Germanium has an indirect gap of 0.66 eV and a direct gap of 0.80 eV. In a model of the crystal at 300 K, with rounded parameters and no attraction between electron and hole, light of 0.75 eV is weakly absorbed with the help of lattice vibrations (phonons). A rival explanation needs no phonons: the direct gap is spread by a Gaussian, whose width has been chosen to give the same absorption at 0.75 eV. What measurement would separate the two?

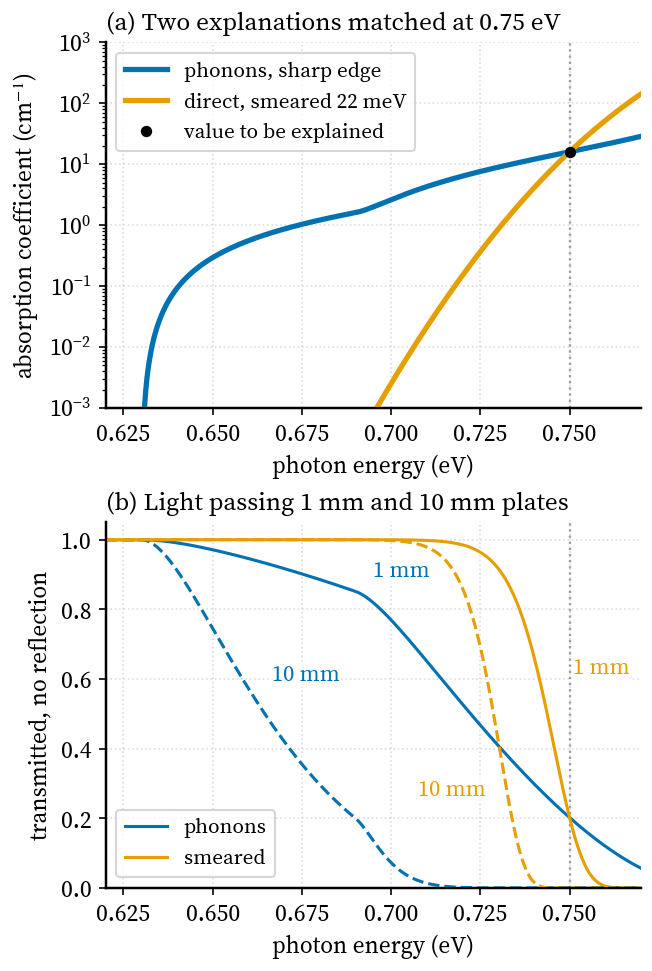

**1. You have measured a 1 mm plate at 0.75 eV. Would a 10 mm plate at the same photon energy help you decide?**

No. Without reflection, the transmitted fraction is $T=e^{-\alpha d}$, where $\alpha$ is the absorption coefficient and $d$ the thickness. On the dotted line both explanations have the same $\alpha$, so they agree for every $d$. The thicker plate only makes the light harder to detect: a transmission of about 0.2 becomes $0.2^{10}\approx10^{-7}$. You have to change the photon energy.

**2. Which photon energy suits each plate, and which plate separates the explanations better?**

In panel (b), compare the vertical distance between the two solid curves, then between the two dashed ones. The solid pair is furthest apart near 0.73 eV, by about half the incoming light. The dashed pair does best near 0.71 eV, where one explanation predicts an almost clear plate and the other an almost black one.

Panel (a) shows why. A plate turns from clear to dark around $\alpha=1/d$, so draw a horizontal line at that height. For 10 mm it lies at 1 cm⁻¹, and near 0.71 eV the blue curve is above it while the orange one is far below. For 1 mm it lies at 10 cm⁻¹. By the time blue reaches that line, orange is already close behind. The best thickness puts $1/d$ well inside a wide gap between the curves.

**3. Real plates also reflect light. How can the two plates together give $\alpha$ at 0.675 eV?**

Give both plates the same polish and divide their transmissions. The loss on entering and leaving cancels, which leaves

$$\alpha\approx\frac{\ln(T_{1\,\text{mm}}/T_{10\,\text{mm}})}{0.9\ \text{cm}}.$$

The blue curves in (b) read about 0.90 and 0.35, so $\alpha\approx\ln(2.57)/0.9\approx1.0$ cm⁻¹. Check this against the blue curve in (a). Light bouncing back and forth inside the plates shifts the result by roughly a tenth, for a refractive index of 4.2. That does no harm here, because the smeared gap predicts equal transmissions and hence practically zero.

**4. Suppose you do find 1 cm⁻¹ there. A critic replies that the smearing need not be Gaussian, and that a slower tail could give this value too. What would you measure next?**

The critic has a point: one more value excludes this Gaussian, but not every tail. So look for structure. In (a), the blue curve has a foot where it rises from zero and a bend further up. At the foot, absorption begins with the help of a phonon taken from the crystal. At the bend, the photon can also pay for creating one. The two energies should therefore lie symmetrically about the indirect gap, one phonon energy to each side. Read them off and you find a phonon energy of about 0.03 eV. A smooth tail of the direct gap has no reason to produce such a pair.

Then cool the plates to 77 K. Taking up a phonon has a rate proportional to the mean number present in a vibration mode,

$$N=\frac{1}{e^{\hbar\Omega/k_BT}-1},$$

where $\hbar\Omega$ is the phonon energy and $k_BT$ the thermal energy. With $\hbar\Omega=0.03$ eV, $N$ drops from 0.46 to 0.011, a factor of about 40. Creating a phonon goes as $N+1$, which falls only from 1.46 to 1.01.

The stretch between foot and bend should thus almost vanish, while the absorption that starts at the bend survives. Scan the spectrum again to find it, since the gaps themselves move on cooling. A weaker tail alone would not settle the matter, because thermal smearing also shrinks in the cold. The decisive sign is that one threshold fades and the other stays. Real germanium has several phonon energies, so expect several such pairs where the model has one.